**Result.** A wetting liquid of viscosity $\mu$ and surface tension $\gamma$ enters a wide slit of gap $w$ whose far end is open. After a time $t$ the wetted length $x$ obeys

$$x^2=\frac{\gamma w\cos\theta}{3\mu}\,t .$$

The comments below give the premises, prove the law and then examine several omitted effects.

**1. "A wide slit": geometry and premises.** The walls are the rigid parallel planes $z=\pm w/2$. The coordinate $X$ runs along the slit from the inlet at $X=0$ to the vent at $X=L$, and the meniscus stands at $X=x(t)$. "Wide" means that nothing depends on the third coordinate $y$ and that side walls are not counted. Forces, volumes and energies are therefore taken per unit width in $y$. The further premises are these.

- The liquid is incompressible and Newtonian, with constant $\mu$ and density $\rho$. It stays coherent, without cavities, at every pressure that occurs.
- The reservoir holds the inlet at the ambient pressure $p_0$. The gas ahead of the meniscus is also at $p_0$.
- The liquid does not slip on the walls behind the meniscus. At the contact lines, which move along the walls, this condition is not imposed.
- The meniscus keeps the shape of a static one, with constant $\gamma$ and a constant contact angle $\theta$, measured through the liquid. "Wetting" means $0\le\theta<\pi/2$.
- Inertia, gravity, evaporation and the extra flow resistance of the two ends of the liquid column are omitted. Comments 8 to 10 return to inertia, opposing pressures and end resistance.
- Filling starts with $x(0)=0$.

**2. "Wetting": the pressure behind the meniscus.** Let $p_m$ be the liquid pressure just behind the meniscus. Take the interface itself as the body whose forces balance. It has no mass, so the forces on it along $X$ add to zero:

- the liquid pushes it forward with $p_m w$;
- the gas pushes it back with $p_0 w$;
- at each of the two contact lines surface tension pulls on its edge with $\gamma$ along the tangent. For a wetting liquid the edges lie ahead of the middle, so each pull has the forward component $\gamma\cos\theta$.

The sum is $p_mw-p_0w+2\gamma\cos\theta=0$, hence

$$p_0-p_m=p_c,\qquad p_c=\frac{2\gamma\cos\theta}{w}.$$

The same value follows from the curvature. With uniform pressure on either side the profile is a circular arc of radius $r$, straight along $y$. It meets the walls at the angle $\theta$ if $r\cos\theta=w/2$. The Young–Laplace law for a surface with one finite radius of curvature gives $p_c=\gamma/r=2\gamma\cos\theta/w$. The factor 2 thus comes from the two walls, not from two curvatures.

**3. The velocity profile.** Behind the meniscus the flow is taken as parallel to the walls, with velocity $u$ along $X$. Incompressibility then requires $\partial u/\partial X=0$, so $u$ depends on $z$ and $t$ alone. The convective acceleration $u\,\partial u/\partial X$ vanishes identically, and what the omission of inertia removes here is the term $\rho\,\partial u/\partial t$. The momentum equations reduce to

$$\frac{\partial p}{\partial z}=0,\qquad \frac{\partial p}{\partial X}=\mu\frac{\partial^2u}{\partial z^2}.$$

By the first equation $p$ does not depend on $z$. In the second, the left side therefore cannot depend on $z$, while the right side cannot depend on $X$. Both equal one quantity $-G(t)$, with $G>0$ for flow toward the vent. Two integrations with $u(\pm w/2)=0$ give

$$u(z)=\frac{G}{2\mu}\left(\frac{w^2}{4}-z^2\right).$$

The mean over the gap is

$$U=\frac1w\int_{-w/2}^{w/2}u\,dz=\frac{G}{2\mu w}\left(\frac{w^3}{4}-\frac{w^3}{12}\right)=\frac{Gw^2}{12\mu}.$$

**4. Joining the two ends.** Since $\partial p/\partial X=-G$ has one value along the column, the pressure falls linearly: $p(X)=p_0-GX$. At $X=x$ it must equal $p_0-p_c$. Hence $G=p_c/x$, and

$$U=\frac{w^2}{12\mu}\,\frac{p_c}{x}.$$

The driving pressure is constant during filling. The gradient falls because the same pressure difference is spread over a growing length.

**5. Why the front moves with the mean velocity.** The profile of comment 3 has its largest velocity, $3U/2$, at mid-gap, yet the meniscus does not advance at that speed. Let $x$ denote the position of the contact lines. The liquid in the slit has the volume $wx-A$ per unit width, where $A$ is the area between the curved meniscus and the plane through its contact lines. The meniscus keeps its shape, so $A$ is constant. The volume grows at the rate $w\,dx/dt$, and the inflow is $wU$. Therefore

$$\frac{dx}{dt}=U .$$

The liquid at mid-gap overtakes the front and must turn toward the walls near the meniscus. Parallel flow cannot hold there, and the resulting change in resistance belongs to the omitted end resistance.

Any other marker on the meniscus moves at the same rate. The depth of the arc is $r(1-\sin\theta)=w(1-\sin\theta)/(2\cos\theta)$. This is at most $w/2$, because $(1-\sin\theta)/\cos\theta=\tan(\pi/4-\theta/2)\le1$. The choice of marker therefore shifts $x$ by no more than half the gap.

**6. The integration, and the start at $x=0$.** Insert $p_c$ from comment 2 into $U$ from comment 4:

$$\frac{dx}{dt}=\frac{w^2}{12\mu x}\cdot\frac{2\gamma\cos\theta}{w}=\frac{\gamma w\cos\theta}{6\mu x}.$$

The right side is undefined at $x=0$, so the equation is used for $t>0$. Multiplication by $2x$ gives

$$\frac{d(x^2)}{dt}=K,\qquad K=\frac{\gamma w\cos\theta}{3\mu}.$$

Thus $x^2=Kt+C$ for $t>0$. Continuity with $x(0)=0$ requires $C=0$, and the stated law $x^2=Kt$ follows. A slit of length $L$ is filled at

$$T=\frac{L^2}{K}=\frac{3\mu L^2}{\gamma w\cos\theta}.$$

Two consequences can be read off. The first half of the length takes $T/4$ and the second half $3T/4$. A narrower slit of the same length fills more slowly: $p_c$ grows as $1/w$, but the mean velocity per unit pressure gradient falls as $w^2$, so $K$ is proportional to $w$.

**7. The same factor from energy.** This route avoids the meniscus pressure. Let $\gamma_{SG}$ and $\gamma_{SL}$ be the wall energies per area against gas and liquid, and let $\theta$ be the equilibrium angle, so that Young's equation $\gamma_{SG}-\gamma_{SL}=\gamma\cos\theta$ holds. An advance $dx$ wets two strips of wall and leaves the meniscus area unchanged. It releases $2\gamma\cos\theta\,dx$. The pressure $p_0$ does the work $p_0w\,dx$ on the liquid at the inlet and receives the same work from it at the meniscus, so its net contribution is zero.

The released power is spent in viscous dissipation. Since $\partial u/\partial z=-Gz/\mu$ and $G=12\mu U/w^2$,

$$x\int_{-w/2}^{w/2}\mu\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{G^2w^3x}{12\mu}=\frac{12\mu U^2x}{w}.$$

Equating this to $2\gamma\cos\theta\,U$ and dividing by $U$ gives $U=\gamma w\cos\theta/(6\mu x)$, as in comment 6.

**8. Inertia and the infinite starting speed.** The law gives $dx/dt=\tfrac12\sqrt{K/t}$, which diverges as $t\to0$. A gap-averaged model with inertia removes the divergence. It keeps the parabolic wall friction and omits the momentum carried in at the inlet. The liquid in the slit has momentum $\rho wxU$. Each wall exerts the stress $\mu|\partial u/\partial z|=6\mu U/w$ over the length $x$. With $U=dx/dt$ the momentum balance reads

$$\rho w\frac{d}{dt}\left(x\frac{dx}{dt}\right)=2\gamma\cos\theta-\frac{12\mu}{w}\,x\frac{dx}{dt}.$$

Put $q=x^2$, so that $x\,dx/dt=\tfrac12\,dq/dt$, and multiply by $w/(6\mu)$:

$$\tau\frac{d^2q}{dt^2}+\frac{dq}{dt}=K,\qquad \tau=\frac{\rho w^2}{12\mu}.$$

A finite starting speed at $x=0$ means $q=dq/dt=0$ at $t=0$. The solution is

$$x^2=K\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

For $t\ll\tau$ the bracket tends to $t^2/(2\tau)$, and the front starts with the finite speed $\sqrt{K/(2\tau)}=\sqrt{2\gamma\cos\theta/(\rho w)}$. Setting $x=L$ shows that the filling time exceeds $T$ by less than $\tau$. In this model, inertia may be omitted from the filling time when $\tau\ll T$.

The time $t$, in units of $\tau$, is varied in the plot of the wetted length in units of $\sqrt{K\tau}$; in these units no other parameter remains to be fixed. The solution with inertia first follows the line of constant starting speed, then bends over and approaches the law $x^2=Kt$ from below.

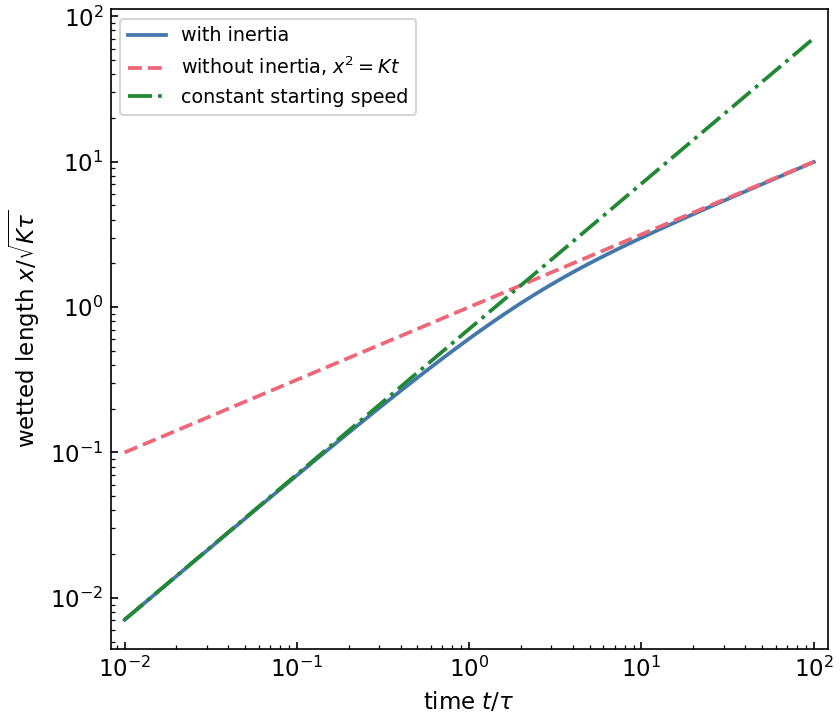

**9. Opposing pressures: gas and gravity.** Return to flow without inertia. Suppose that gas at the meniscus has an excess pressure, or that the slit stands upright with its inlet at the foot, so that a weight term $\rho gx$ opposes the rise. Let $\delta(t)$ be the sum of these opposing pressures. The pressure available against friction is then $p_c-\delta$ in place of $p_c$, and comment 6 becomes

$$\frac{d(x^2)}{dt}=K\left(1-\frac{\delta}{p_c}\right).$$

If $0\le\delta\le\varepsilon p_c$ with a constant $\varepsilon<1$, the right side lies between $K(1-\varepsilon)$ and $K$. Integration up to $x=L$ bounds the filling time $t_L$:

$$T\le t_L\le\frac{T}{1-\varepsilon}.$$

For the vent it is thus sufficient that the gas excess pressure stays small compared with $p_c$. For gravity alone, $\varepsilon=\rho gL/p_c$ serves.

**10. The ends of the column, and the static meniscus.** Represent the omitted end resistance by a constant added length $\ell$ of slit. The friction length is then $x+\ell$, so $(x+\ell)\,dx/dt=K/2$ and

$$x^2+2\ell x=Kt .$$

The filling time grows by the fraction $2\ell/L$. The premise of a static meniscus has its own measure, the capillary number $\mu U/\gamma$, which compares viscous stress $\mu U/w$ with capillary stress $\gamma/w$. By comment 6 it equals $w\cos\theta/(6x)$. It falls as the column lengthens, and it is small when $x\gg w$.

**11. Numerical illustration: a water-like liquid in a silica slit.** The slit has the gap $w=$ 10 nm and the length $L=$ 10000 nm, and the ambient pressure is 100000 Pa. The liquid and its contact with the walls form a model with assumed parameters: $\mu=$ 0.001 Pa s, $\gamma=$ 0.07 N/m, $\rho=$ 1000 kg/m³ and $\theta=$ 0.5 rad. The results belong to this model.

The capillary pressure is

$p_c=2\gamma\cos\theta/w=$ 1.23 × 10⁷ Pa.

It exceeds $p_0$, so the absolute pressure behind the meniscus, $p_0-p_c=$ −1.22 × 10⁷ Pa, is negative. The liquid there is under tension, and the premise that it stays coherent is needed. The filling coefficient and filling time are

$K=\gamma w\cos\theta/(3\mu)=$ 2.05 × 10⁻⁷ m²/s,

$T=L^2/K=$ 4.88 × 10⁻⁴ s.

The front arrives at the vent with the speed $K/(2L)=$ 0.0102 m/s.

The measures from comments 8 to 10 take the following values in the same model.

| Effect | Measure | Value |
|---|---|---|
| Inertia | $\tau/T$ | 1.71 × 10⁻⁸ |
| Gravity, upright slit, $g=$ 9.81 m/s² | $\rho gL/p_c$ | 7.98 × 10⁻⁹ |
| Ends, with assumed $\ell=w$ | $2\ell/L$ | 0.00200 |
| Moving meniscus, at $x=L$ | $\mu U/\gamma$ | 1.46 × 10⁻⁴ |

Each measure is below one hundredth. For the gas, an assumed excess pressure at the meniscus of up to $p_0$ gives $\varepsilon=p_0/p_c=$ 0.00814, and by comment 9 it lengthens the filling time by at most the fraction $\varepsilon/(1-\varepsilon)=$ 0.00821. Under the stated premises the model slit fills in **4.88 × 10⁻⁴ s**.